\section*{Iron--boron crossover injection level}

Dissociating iron--boron pairs in p-type silicon replaces one kind of recombination centre by another. The lifetime curves before and after dissociation cross at one excess density if the pair is the slower centre at one end of the injection range and the faster one at the other end. With the symbols defined below, the crossover is
\begin{equation}
x_c=\frac{a_P-a_I}{b_I-b_P}. \label{result}
\end{equation}
At fixed doping and temperature it contains neither the total iron density, nor the dissociated fraction, nor any background recombination that dissociation leaves unchanged.

\subsection*{Definitions and shared premises}

The subscript $I$ marks isolated interstitial iron and $P$ marks the iron--boron pair. A general centre is $j=I,P$. The equilibrium electron and hole densities are $n_0$ and $p_0$, with sum $S=n_0+p_0$. Injection adds equal densities $x$ of electrons and holes:
\begin{equation}
n=n_0+x,\qquad p=p_0+x .
\end{equation}
The lifetime is $\tau=x/U$, where $U$ is the net recombination rate per volume. Two lifetimes are compared at the same $x$.

Each centre holds either zero or one electron in its recombination level, at energy $E_j$. Any degeneracy factor is absorbed in $E_j$. The capture constants for electrons and holes are $c_{nj}$ and $c_{pj}$, in volume per time. For nondegenerate bands define
\begin{equation}
n_j=N_C e^{-(E_C-E_j)/kT},\qquad p_j=N_V e^{-(E_j-E_V)/kT}. \label{levels}
\end{equation}
Multiplying the two densities gives $n_jp_j=N_CN_Ve^{-E_g/kT}=n_0p_0$.

The emission rates follow from detailed balance. In equilibrium the ratio of filled to empty centres is $n_0/n_j=p_j/p_0$. Electron capture at rate $c_{nj}n_0$ per empty centre must balance electron emission per filled centre, so that emission rate is $c_{nj}n_j$. The same argument for holes gives a hole emission rate $c_{pj}p_j$ per empty centre. Both emission rates are taken to keep these values under injection.

Let $N$ be the total iron density and $F$ the fraction of it in pairs. The remaining fraction $1-F$ is isolated. Dissociation lowers $F$ from $F_1$ to $F_2$ and leaves $N$, $p_0$ and $T$ unchanged. All other recombination is collected in $1/\tau_b(x)$, which is the same function of $x$ in both states.

The coefficients in \eqref{result} are
\begin{equation}
a_j=\frac{p_0+p_j}{c_{nj}}+\frac{n_0+n_j}{c_{pj}},\qquad
b_j=\frac1{c_{nj}}+\frac1{c_{pj}}. \label{ab}
\end{equation}

\subsection*{Derivation 1: balance of the mean occupancy}

Let $f$ be the mean electron occupancy of a centre of kind $j$. In steady state it captures electrons and holes at the same net rate $u_j$:
\begin{equation}
u_j=c_{nj}\left[n(1-f)-n_jf\right]=c_{pj}\left[pf-p_j(1-f)\right]. \label{balance}
\end{equation}
Collecting the terms in $f$ gives
\begin{equation}
f=\frac{c_{nj}n+c_{pj}p_j}{c_{nj}(n+n_j)+c_{pj}(p+p_j)} .
\end{equation}
Insert this in the first form of \eqref{balance}. The terms proportional to $c_{nj}^2$ cancel, which leaves
\begin{equation}
u_j=\frac{c_{nj}c_{pj}(np-n_jp_j)}{c_{nj}(n+n_j)+c_{pj}(p+p_j)} . \label{srh}
\end{equation}
Because $n_jp_j=n_0p_0$, the driving term is
\begin{equation}
np-n_0p_0=(n_0+x)(p_0+x)-n_0p_0=x(S+x). \label{drive}
\end{equation}
Dividing numerator and denominator of \eqref{srh} by $c_{nj}c_{pj}$ then yields
\begin{equation}
\frac{u_j}{x}=\frac{S+x}{a_j+b_jx}. \label{ratecoef}
\end{equation}
The numerator is common to both kinds of centre. The denominator is linear in $x$ and carries all the properties of the centre.

The contributions to the inverse lifetime add:
\begin{equation}
\frac1\tau=N\left[F\frac{u_P}{x}+(1-F)\frac{u_I}{x}\right]+\frac1{\tau_b(x)} . \label{total}
\end{equation}
Write this for $F_1$ and for $F_2$ and subtract. The background cancels, and
\begin{equation}
\frac1{\tau_1}-\frac1{\tau_2}
=N(F_1-F_2)(S+x)\left[\frac1{a_P+b_Px}-\frac1{a_I+b_Ix}\right]. \label{diff}
\end{equation}
Putting the bracket over a common denominator turns this into
\begin{equation}
\frac1{\tau_1}-\frac1{\tau_2}
=\frac{N(F_1-F_2)(S+x)\left[(b_I-b_P)x-(a_P-a_I)\right]}{(a_P+b_Px)(a_I+b_Ix)} . \label{factor}
\end{equation}
For $N>0$, $F_1>F_2$ and $x>0$, every factor outside the square bracket is positive and finite. The lifetimes are therefore equal exactly where the square bracket vanishes, which is \eqref{result}. The iron density and the dissociated fraction multiply the whole difference, so they change its size and not its zero.

The zero lies at positive $x$ if $a_P-a_I$ and $b_I-b_P$ are nonzero and have the same sign. If both are positive, \eqref{factor} is negative below $x_c$ and positive above it. Dissociation then lowers the lifetime below the crossover and raises it above.

\subsection*{Derivation 2: the cycle of a single centre}

This route follows one centre through time and uses no mean occupancy. Take a centre of kind $j$ that has just become empty. It fills either by capturing a conduction electron or by emitting a hole, which means taking an electron from the valence band. The total filling rate is
\begin{equation}
r_f=c_{nj}n+c_{pj}p_j .
\end{equation}
Once filled, it empties either by capturing a hole or by emitting its electron to the conduction band. The total emptying rate is
\begin{equation}
r_e=c_{pj}p+c_{nj}n_j .
\end{equation}
With constant rates the two waiting times are exponentially distributed, and a full cycle lasts on average
\begin{equation}
\bar t=\frac1{r_f}+\frac1{r_e}=\frac{r_f+r_e}{r_fr_e} .
\end{equation}

The electron came from the conduction band with probability $\alpha=c_{nj}n/r_f$. It leaves into the valence band with probability $\beta=c_{pj}p/r_e$. Since the exit does not depend on the entry, the four possible histories of a cycle are:
\begin{itemize}
\item conduction band to valence band, probability $\alpha\beta$: one recombination;
\item valence band to conduction band, probability $(1-\alpha)(1-\beta)$: one generation;
\item in from and back to the conduction band, probability $\alpha(1-\beta)$: no net event;
\item in from and back to the valence band, probability $(1-\alpha)\beta$: no net event.
\end{itemize}
The mean number of net recombinations per cycle is
\begin{equation}
m=\alpha\beta-(1-\alpha)(1-\beta)=\frac{c_{nj}c_{pj}(np-n_jp_j)}{r_fr_e} .
\end{equation}
By the renewal--reward theorem, the long-run rate of net recombination at the centre is $m/\bar t$. Define the lifetime multiplied by the centre density,
\begin{equation}
\theta_j(x)=\frac{x\,\bar t}{m}=\frac{x\,(r_f+r_e)}{c_{nj}c_{pj}(np-n_jp_j)} .
\end{equation}
The product $np$ exceeds its equilibrium value by $x(S+x)$, so $x$ cancels:
\begin{equation}
\theta_j(x)=\frac{r_f+r_e}{c_{nj}c_{pj}(S+x)} . \label{theta}
\end{equation}

The sum $r_f+r_e$ is linear in $x$. This suggests the injection fraction
\begin{equation}
s=\frac{x}{S+x},\qquad 1-s=\frac{S}{S+x},
\end{equation}
which runs from 0 at vanishing injection towards 1 at high injection. A linear function of $x$ divided by $S+x$ is a linear function of $s$, so $\theta_j$ is a straight line fixed by its two end values:
\begin{equation}
\theta_j=(1-s)L_j+sH_j . \label{line}
\end{equation}
The end values follow from \eqref{theta} for $x\to0$ and $x\to\infty$:
\begin{equation}
L_j=\frac1S\left[\frac{p_0+p_j}{c_{nj}}+\frac{n_0+n_j}{c_{pj}}\right],\qquad
H_j=\frac1{c_{nj}}+\frac1{c_{pj}} .
\end{equation}

Now dissociate one pair at fixed $x$. A centre that recombines at the rate $x/\theta_P$ is replaced by one that recombines at the rate $x/\theta_I$, and nothing else changes. The total rate stays the same if and only if $\theta_P=\theta_I$. This condition concerns a single replacement, so it is the same for any number of replacements and any background.

Setting the two lines \eqref{line} equal gives
\begin{equation}
(1-s_c)(L_P-L_I)=s_c(H_I-H_P) .
\end{equation}
Since $x=S\,s/(1-s)$, the crossover density is
\begin{equation}
x_c=S\,\frac{L_P-L_I}{H_I-H_P} . \label{lever}
\end{equation}
With $SL_j=a_j$ and $H_j=b_j$ this is \eqref{result}. The lines cross between $s=0$ and $s=1$ if their order at one end is opposite to that at the other, which is the sign condition of the first derivation.

\subsection*{What each route assumes}

Both routes use the shared premises:
\begin{itemize}
\item nondegenerate bands, and capture constants that do not depend on $x$;
\item one recombination level with two charge states for each kind of centre;
\item a uniform excess density, equal for electrons and holes;
\item the same $T$, $p_0$ and $N$ in both states, with every iron atom either paired or isolated;
\item the same background rate at each $x$ in both states.
\end{itemize}

Derivation 1 adds a steady mean occupancy. It needs capture and emission rates proportional to the mean densities of empty and filled centres, and says nothing about how waiting times are distributed.

Derivation 2 adds memoryless transitions with constant rates over many cycles. It needs the renewal--reward theorem, whose condition of finite mean cycle time holds because $r_f$ and $r_e$ are positive. Mean rates of different centres add even if their transitions are correlated, so independence between centres is not required.

The premise of equal excess densities can be bounded. With fixed ionised boron and no charge stored by the background centres, neutrality makes the excess hole density minus the excess electron density equal to the change in the density of electrons held by iron. Each iron centre contributes at most one electron, so the mismatch is at most $N$.

\subsection*{A 10~$\Omega$\,cm Czochralski wafer}

The wafer has a resistivity of 10~$\Omega$\,cm, an iron density of 10¹¹~cm$^{-3}$ and a temperature of 300~K. Oxygen-related centres of the Czochralski crystal belong to $\tau_b$ and are subject to its premise. The band gap is 1.12~eV (compiled value at 300~K, Wing 2021). An assumed hole mobility of 450~cm$^2$\,V$^{-1}$\,s$^{-1}$, with holes carrying the current, gives
\begin{equation}
p_0=\frac1{q\rho\mu_p},
\end{equation}
which is 1.39 × 10¹⁵~cm$^{-3}$. The effective densities of states are assumed to be $N_C=$ 3 × 10¹⁹~cm$^{-3}$ and $N_V=$ 3 × 10¹⁹~cm$^{-3}$. The levels and capture constants in the following table are also assumed, so the resulting crossover belongs to this model.

\begin{center}
\begin{tabular}{lll}
Assumed parameter & Isolated iron & Pair\\
\hline
Level & $E_V+$ 0.38~eV & $E_C-$ 0.23~eV\\
$c_n$ (cm$^3$\,s$^{-1}$) & 10⁻⁶ & 6 × 10⁻⁷\\
$c_p$ (cm$^3$\,s$^{-1}$) & 10⁻⁹ & 3 × 10⁻⁸
\end{tabular}
\end{center}

Equations \eqref{levels} and \eqref{ab} give $a_P>a_I$ and $b_I>b_P$, so a crossover exists. Its position is $x_c=$ 1.43 × 10¹⁴~cm$^{-3}$, at the injection fraction $s_c=$ 0.0932. The bound on the mismatch between excess holes and electrons is 0.070\% of $x_c$.

The term $n_P/c_{pP}$, which describes electron emission from the pair, amounts to 99.3\% of the numerator $a_P-a_I$. The crossover in this model is therefore set mainly by the depth of the pair level and by the hole capture constants.

For the lifetimes themselves, assume a constant background lifetime of 1~ms and paired fractions $F_1=$ 0.95 and $F_2=$ 0.1. Equation \eqref{total} gives:

\begin{center}
\begin{tabular}{lll}
Excess density & $\tau_1$, before (ms) & $\tau_2$, after (ms)\\
\hline
$x_c/10$ & 0.417 & 0.109\\
$x_c$ & 0.485 & 0.485\\
$10x_c$ & 0.413 & 0.754
\end{tabular}
\end{center}

The order of the two lifetimes reverses across $x_c$, as \eqref{factor} requires.

The lifetimes before and after dissociation are compared for the wafer's iron density of 10¹¹~cm$^{-3}$ and for 3 × 10¹¹~cm$^{-3}$, as functions of the excess density. The temperature of 300~K, the doping, the paired fractions $F_1=$ 0.95 and $F_2=$ 0.1 and the background lifetime of 1~ms are held fixed. More iron lowers all the lifetimes, but both pairs of curves cross at the same $x_c$.

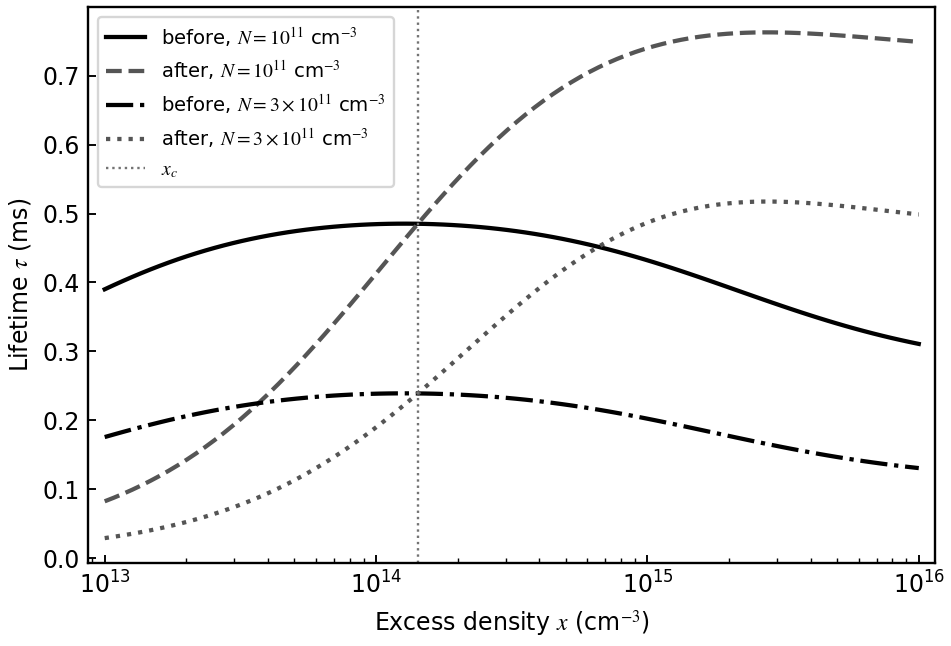

\subsection*{Consequences for a measurement}

\textbf{Iron density.} Away from the crossover, \eqref{diff} can be solved for the total iron:
\begin{equation}
N=\frac{1/\tau_2-1/\tau_1}{(F_1-F_2)\left(1/\theta_I-1/\theta_P\right)} . \label{iron}
\end{equation}
At $x_c$ both numerator and denominator vanish, so a pair of lifetimes taken there does not determine $N$.

\textbf{Choice of axis.} Under uniform steady generation at rate $G$, the excess density is $x=G\tau$. If two lifetimes agree at the same $G$, they also agree at the same $x$. The curves therefore cross at the same physical point on either axis. The value $G_c=x_c/\tau(x_c)$ depends on iron and background through $\tau$, whereas $x_c$ does not.

\textbf{Doping.} At fixed temperature $n_0p_0$ is constant, so $dn_0/dp_0=-n_0/p_0$. Differentiating \eqref{result} gives
\begin{equation}
\frac{dx_c}{dp_0}=\frac{1}{b_I-b_P}\left[\frac1{c_{nP}}-\frac1{c_{nI}}-\frac{n_0}{p_0}\left(\frac1{c_{pP}}-\frac1{c_{pI}}\right)\right] .
\end{equation}
For the wafer this slope is 6.90 × 10⁻⁴. Raising $p_0$ tenfold with the other parameters fixed moves the crossover to 1.51 × 10¹⁴~cm$^{-3}$.

\textbf{Consistency check.} If a crossing is found away from the calculated $x_c$ by more than the measurement error, at least one premise or one parameter in \eqref{ab} is wrong. Changing the assumed iron density at fixed $p_0$ cannot remove the discrepancy.

\subsection*{Problems with solutions}

\textbf{1. Warmer wafer.} Find $x_c$ at 320~K. Assume that $p_0$, the gap, the level depths and the capture constants stay fixed and that $N_C$ and $N_V$ scale as $T^{3/2}$.

\emph{Solution.} Recalculate $n_j$, $p_j$ and $n_0$ at the new temperature and insert them in \eqref{result}. The denominator is unchanged. The crossover rises to 2.73 × 10¹⁴~cm$^{-3}$, and $n_P$ grows by a factor of 1.92.

\textbf{2. Capture constant from a crossing.} A made-up reading places the crossover of the wafer at 2 × 10¹⁴~cm$^{-3}$. Find $c_{pP}$, keeping all other parameters.

\emph{Solution.} At the crossing $a_P+b_Px_c=a_I+b_Ix_c$. Isolating the terms with $c_{pP}$ gives
\begin{equation}
c_{pP}=\frac{n_0+n_P+x_c}{a_I+b_Ix_c-(p_0+p_P+x_c)/c_{nP}} ,
\end{equation}
which is 2.16 × 10⁻⁸~cm$^3$\,s$^{-1}$.

\textbf{3. A background that changes.} Suppose the treatment also raises the background rate $1/\tau_b$ by $\delta=$ 20~s$^{-1}$. How far does the crossing move?

\emph{Solution.} The right side of \eqref{factor} must now equal $\delta$ instead of zero. Expanding it to first order about $x_c$, where $a_P+b_Px_c=a_I+b_Ix_c$, gives
\begin{equation}
x-x_c\simeq\frac{\delta\,(a_I+b_Ix_c)^2}{N(F_1-F_2)(b_I-b_P)(S+x_c)} .
\end{equation}
This first-order shift is 3.31 × 10¹²~cm$^{-3}$, and the numerical root of the full condition gives 3.38 × 10¹²~cm$^{-3}$. The shift is inversely proportional to $N(F_1-F_2)$ at this order. Independence of the iron density is thus lost once the background changes.